# The Lagrange–Bürmann inversion formula and Kepler's equation

## 1. Premises

The equation

$$w=z\,\phi(w) \tag{1}$$

defines $w$ implicitly as a function of $z$. We seek the Taylor series in $z$ of $H(w(z))$, for a given function $H$, on the branch with $w(0)=0$. There are two premises.

1. The functions $\phi$ and $H$ are analytic in an open connected set $D$ that contains a closed disc $|w|\le s$, with $s>0$.
2. $\phi(0)\neq0$.

Let $C$ be the circle $|w|=s$, traversed counterclockwise, and let $m(s)$ be the maximum of $|\phi|$ on $C$. The maximum modulus principle gives $m(s)\ge|\phi(0)|>0$. The symbol $[w^k]f(w)$ denotes the Taylor coefficient $f^{(k)}(0)/k!$.

## 2. Isolate one root

The solutions of (1) are the zeros of $F(w)=w-z\phi(w)$.

> **Predict.** How small must $z$ be for the first term of $F$ to dominate everywhere on $C$? How many zeros then lie inside?

On $C$ we have $|w|=s$ and $|z\phi(w)|\le|z|\,m(s)$. The first term dominates when

$$|z|<\frac{s}{m(s)}. \tag{2}$$

By Rouché's theorem, adding to an analytic function another that is smaller in modulus everywhere on the contour leaves the number of enclosed zeros unchanged, multiplicities included. The function $w$ has one simple zero inside $C$, so $F$ has one simple zero there too. Call it $w(z)$. At $z=0$ it is $w=0$, so this is the required branch.

## 3. Write the root as an integral

> **Predict.** Which function, built from $F$, has a pole of residue 1 at a simple zero of $F$, wherever that zero lies?

The logarithmic derivative $F'/F$ has this property. Near the zero, $F(w)=(w-w(z))\,g(w)$ with $g$ analytic and nonzero, and therefore $F'/F=1/(w-w(z))+g'/g$. Multiplying by $H$ changes the residue to $H(w(z))$. There is no other pole inside $C$, so the residue theorem gives

$$H(w(z))=\frac{1}{2\pi i}\oint_C H(w)\,\frac{1-z\phi'(w)}{w-z\phi(w)}\,dw. \tag{3}$$

The unknown root no longer appears on the right.

## 4. Expand and integrate by parts

Under condition (2), $|z\phi/w|\le|z|\,m(s)/s<1$ on $C$. The geometric series

$$\frac{1}{w-z\phi}=\sum_{n=0}^{\infty}\frac{z^n\phi^n}{w^{n+1}}$$

therefore converges uniformly on $C$. Multiply it by $1-z\phi'$ and collect powers of $z$:

$$\frac{1-z\phi'}{w-z\phi}=\frac1w+\sum_{n=1}^{\infty}z^n\left(\frac{\phi^n}{w^{n+1}}-\frac{\phi^{n-1}\phi'}{w^n}\right). \tag{4}$$

> **Predict.** The bracket is a multiple of a derivative with respect to $w$. Find the function and the factor.

The product rule gives

$$\frac{d}{dw}\left(\frac{\phi}{w}\right)^n=n\,\frac{\phi^{n-1}\phi'}{w^n}-n\,\frac{\phi^n}{w^{n+1}},$$

so the bracket is $-1/n$ times this derivative.

Insert (4) into (3). Uniform convergence permits integration term by term, and the result is a power series in $z$ that converges throughout the disc (2). Hence $H(w(z))$ is analytic there. By Cauchy's integral formula, the term $1/w$ contributes $H(0)$. For $n\ge1$,

$$[z^n]H(w(z))=-\frac{1}{2\pi i\,n}\oint_C H(w)\,\frac{d}{dw}\left(\frac{\phi}{w}\right)^n dw.$$

The product $H\,(\phi/w)^n$ is single-valued on $C$, so its derivative integrates to zero around the circle. Integration by parts therefore moves the derivative onto $H$ and reverses the sign:

$$[z^n]H(w(z))=\frac{1}{2\pi i\,n}\oint_C\frac{H'(w)\,\phi(w)^n}{w^n}\,dw. \tag{5}$$

> **Predict.** The numerator is analytic inside $C$. Which of its Taylor coefficients survives the integration?

The residue is the coefficient of $1/w$ in the integrand, which comes from the term $w^{n-1}$ of the numerator. This gives the **Lagrange–Bürmann formula**:

$$\boxed{[z^n]H(w(z))=\frac1n\,[w^{n-1}]\big(H'(w)\,\phi(w)^n\big),\qquad n\ge1.} \tag{6}$$

In terms of derivatives,

$$H(w(z))=H(0)+\sum_{n=1}^{\infty}\frac{z^n}{n!}\left[\frac{d^{n-1}}{dw^{n-1}}\big(H'(w)\,\phi(w)^n\big)\right]_{w=0}. \tag{7}$$

The series holds under premises 1 and 2 for every $z$ that satisfies (2).

> **Predict.** Take $H(w)=w$ and $\phi=p_0+p_1w+p_2w^2+\cdots$. What are the first three coefficients of $w(z)$?

Formula (6) asks for $[w^0]\phi$, $\tfrac12[w^1]\phi^2$ and $\tfrac13[w^2]\phi^3$, so

$$w=p_0z+p_0p_1z^2+(p_0p_1^2+p_0^2p_2)z^3+\cdots.$$

Substituting this into $z\phi(w)$ returns the same three terms, as (1) requires.

## 5. What limits convergence

Write $w(z)=\sum_{n\ge1}c_nz^n$ and let $\rho$ be the radius of convergence. Condition (2) bounds $\rho$ from below. In (5) with $H'=1$, the integral is at most the length $2\pi s$ times the largest modulus of the integrand. Thus, for every $s$ allowed by premise 1,

$$\rho\ge\frac{s}{m(s)},\qquad |c_n|\le\frac{s}{n}\left(\frac{m(s)}{s}\right)^n. \tag{8}$$

> **Predict.** Differentiate (1) with respect to $z$. Where can $dw/dz$ become infinite while $w$ stays finite?

Differentiation gives

$$\big(1-z\phi'(w)\big)\frac{dw}{dz}=\phi(w).$$

Continue $w(z)$ analytically along the straight segment from $0$ toward a point $z_c\ne0$. Suppose that it stays in $D$ and tends to a limit $w_c$ in $D$. By the identity theorem, (1) holds along the segment, so $w_c=z_c\phi(w_c)$. Here $\phi(w_c)\neq0$, because otherwise $w_c=0$ and $\phi(0)=0$, against premise 2. Two cases arise.

If $1-z_c\phi'(w_c)\ne0$, the implicit function theorem continues $w(z)$ analytically through $z_c$.

If $1-z_c\phi'(w_c)=0$, then $w_c$ is a *critical point*:

$$\phi(w_c)=w_c\,\phi'(w_c),\qquad z_c=\frac{w_c}{\phi(w_c)}. \tag{9}$$

In this case $|dw/dz|\to\infty$ as $z\to z_c$. A power series has a finite derivative at each interior point of its disc of convergence, so $\rho\le|z_c|$. The same bound holds for the series of $H(w(z))$ if $H'(w_c)\ne0$, since its derivative $H'(w)\,dw/dz$ then diverges too.

This upper bound rests on the premise that the branch through the origin reaches $w_c$. After solving (9), we must therefore check that premise for the solution found.

> **Predict.** Can $\rho$ be finite when (9) has no solution? Try $\phi=1+w$.

Equation (9) becomes $1+w_c=w_c$, which has no solution. Yet $w=z/(1-z)$ has $\rho=1$, because $w$ escapes to infinity as $z\to1$.

A power series of finite radius has a singular point on its circle of convergence. By the two cases above, either the branch reaches a critical point there, or it fails to stay in $D$ and tend to a limit in $D$. For $H(w(z))$, a singularity of $H$ can also set the radius: $\phi=1$ and $H=1/(1-w)$ give $1/(1-z)$.

## 6. Kepler's equation for a Coulomb orbit

Take two opposite point charges $q_1$ and $q_2$ with reduced mass $\mu$, moving by nonrelativistic classical mechanics without radiation. At separation $r$ the potential energy is $-\kappa/r$, where $\kappa=|q_1q_2|/(4\pi\varepsilon_0)$ in SI units. Write the energy of a bound orbit as $-\kappa/(2a)$, with $a>0$. Define the eccentricity $e$ through the angular momentum $L$ by $L^2=\mu\kappa a(1-e^2)$, and take $0<e<1$.

With a dot for the time derivative, energy conservation reads

$$\frac{\mu\dot r^2}{2}+\frac{L^2}{2\mu r^2}-\frac{\kappa}{r}=-\frac{\kappa}{2a}.$$

Multiplying by $2r^2/\mu$ and completing the square gives

$$r^2\dot r^2=\frac{\kappa}{\mu a}\left[a^2e^2-(r-a)^2\right].$$

> **Predict.** Which substitution turns the bracket into a perfect square?

Put $r=a(1-e\cos E)$, where the eccentric anomaly $E$ increases with time and is zero at closest approach, $t=0$. The bracket becomes $a^2e^2\sin^2E$, and $\dot r=ae\sin E\,\dot E$. Hence $(1-e\cos E)\dot E=\Omega$, with $\Omega=\sqrt{\kappa/(\mu a^3)}$. Integration gives **Kepler's equation**,

$$E-e\sin E=M,\qquad M=\Omega t. \tag{10}$$

The left side has derivative at least $1-e>0$ with respect to $E$, so each real mean anomaly $M$ has a single real solution $E$. The period is $2\pi/\Omega$.

> **Predict.** Choose $w$, $z$ and $\phi$ so that (10) takes the form (1).

Take $w=E-M$, $z=e$ and $\phi(w)=\sin(M+w)$. This $\phi$ is entire, so every $s$ is allowed, and premise 2 holds when $\sin M\neq0$. When $\sin M=0$, the solution is $E=M$ for every $e$.

Since $\phi$ depends on the sum $M+w$, derivatives with respect to $w$ at $w=0$ equal derivatives with respect to $M$. With $H=w$, equation (7) gives

$$E=M+\sum_{n=1}^{\infty}\frac{e^n}{n!}\,\frac{d^{n-1}}{dM^{n-1}}\sin^nM, \tag{11}$$

which begins

$$E=M+e\sin M+\frac{e^2}{2}\sin2M+\frac{e^3}{8}(3\sin3M-\sin M)+\cdots.$$

The choice $H=\cos(M+w)$ has $H'=-\phi$ and gives $\cos E$, and with it the separation:

$$\frac ra=1-e\cos M+\sum_{n=1}^{\infty}\frac{e^{n+1}}{n!}\,\frac{d^{n-1}}{dM^{n-1}}\sin^{n+1}M.$$

## 7. The Laplace limit

> **Predict.** Use (8) to find a range of $e$ in which (11) converges for every real $M$. What bounds $|\sin(M+w)|$ on $C$?

For real $x$ and $y$,

$$|\sin(x+iy)|^2=\sin^2x+\sinh^2y\le\cosh^2y.$$

On $C$ the imaginary part of $M+w$ is at most $s$ in modulus. Thus $m(s)\le\cosh s$, and $\rho\ge s/\cosh s$ for every $s>0$.

The derivative of $s/\cosh s$ has the sign of $\cosh s-s\sinh s$. This expression starts at 1 and falls without bound, since its own derivative is $-s\cosh s$. It therefore has a single positive zero $s_L$, where $s/\cosh s$ takes its maximum $e_L$:

$$s_L\tanh s_L=1,\qquad e_L=\frac{s_L}{\cosh s_L}=\frac{1}{\sinh s_L}. \tag{12}$$

So (11) converges for every real $M$ when $e<e_L$. Its sum is the real solution of (10), because that solution has $|w|\le e<s_L$ and is therefore the root isolated in Section 2 with $s=s_L$.

Let $E_N$ be (11) truncated after the power $e^N$, and put $q=e/e_L<1$. The coefficient bound in (8) becomes $|c_n|\le s_L/(n\,e_L^n)$. Replacing $1/n$ by $1/(N+1)$ in the tail and summing the geometric series gives

$$|E-E_N|\le\frac{s_L\,q^{N+1}}{(N+1)(1-q)}. \tag{13}$$

> **Predict.** Could a bound larger than $e_L$ serve for every $M$? Try $M=\pi/2$ and imaginary $w$.

At $M=\pi/2$ we have $\phi=\cos w$. Setting $w=iy$ in (1) gives $z=iy/\cosh y$. As $y$ rises from $0$ to $s_L$, the point $z$ moves up the imaginary axis from $0$ to $ie_L$. Before the end point, $|z|<e_L$ and $|w|<s_L$, so Section 2 identifies this root as the branch through the origin. That branch therefore reaches $w_c=is_L$, where

$$\phi(w_c)=\cosh s_L,\qquad w_c\,\phi'(w_c)=s_L\sinh s_L.$$

By (12) these are equal, so $w_c$ is a critical point and $\rho\le e_L$. With the lower bound, $\rho=e_L$ at $M=\pi/2$. The number $e_L$ is the **Laplace limit**: below it (11) converges at every point of the orbit, and above it (11) diverges at $M=\pi/2$.

## 8. Numerical illustration

Solving (12) gives $s_L=$ 1.19968 and $e_L=$ 0.662743.

Take $M=\pi/2$, a quarter period after closest approach. Formula (6) gives $c_n=\frac1n[w^{n-1}]\cos^nw$, which vanishes for even $n$ because the cosine is even. For odd $n$, use

$$\cos^nw=2^{-n}\sum_{k=0}^{n}\binom nk\exp\big(i(n-2k)w\big)$$

and read off the coefficient of $w^{n-1}$ in each exponential:

$$c_n=\frac{(-1)^{(n-1)/2}}{2^n\,n!}\sum_{k=0}^{n}\binom nk(n-2k)^{n-1}.$$

The series begins $E=\frac{\pi}{2}+e-\frac12e^3+\frac{13}{24}e^5-\cdots$.

Compare the eccentricities 0.5 and 0.8, for which $e/e_L$ is 0.754 and 1.21. Solving (10) numerically gives $E=$ 2.02098 rad and $E=$ 2.21193 rad, so that $r/a$ is 1.218 and 1.478, respectively.

> **Predict.** For which orbit will additional terms reduce the error?

The table lists $\lvert E-E_N\rvert$ and the bound (13), in radians.

| $N$ | Error at $e=$ 0.5 | Bound (13) at $e=$ 0.5 | Error at $e=$ 0.8 |
|---|---|---|---|
| 5 | 0.00424 | 0.150 | 0.0804 |
| 11 | 2.97 × 10⁻⁴ | 0.0138 | 0.0901 |
| 21 | 7.34 × 10⁻⁶ | 4.51 × 10⁻⁴ | 0.239 |
| 41 | 1.01 × 10⁻⁸ | 8.43 × 10⁻⁷ | 3.91 |

For the first orbit, $e<e_L$: the error falls from row to row and stays below the bound. For the second, $e>e_L$, and the sum through $N=41$ lies farther from the root than the sum through $N=5$. Kepler's equation has a single real solution for this orbit too, but its series in $e$ diverges, because the singularity at the imaginary eccentricity $ie_L$ is nearer to the origin than the orbit's own eccentricity.

Truncating (11) at $M=\pi/2$ after the powers $N=5$, $11$ and $21$ gives the errors plotted here against the eccentricity. Below the Laplace limit $e_L=$ 0.6627, the longer sums are the more accurate. Beyond it the curves cross, and by $e=$ 0.8 their order is reversed, with the longest sum farthest from the root.

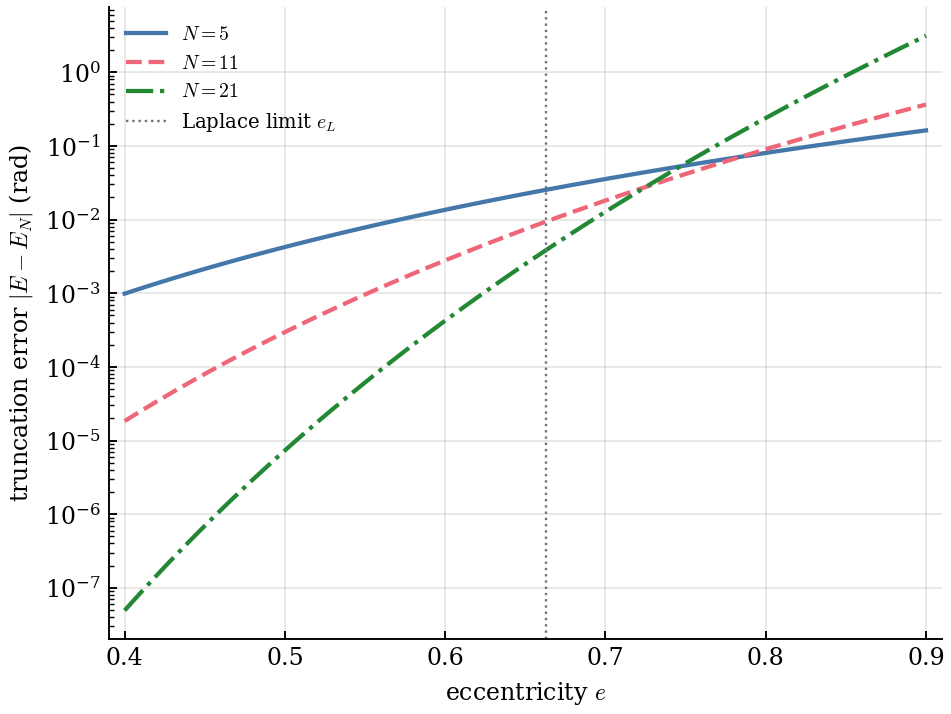

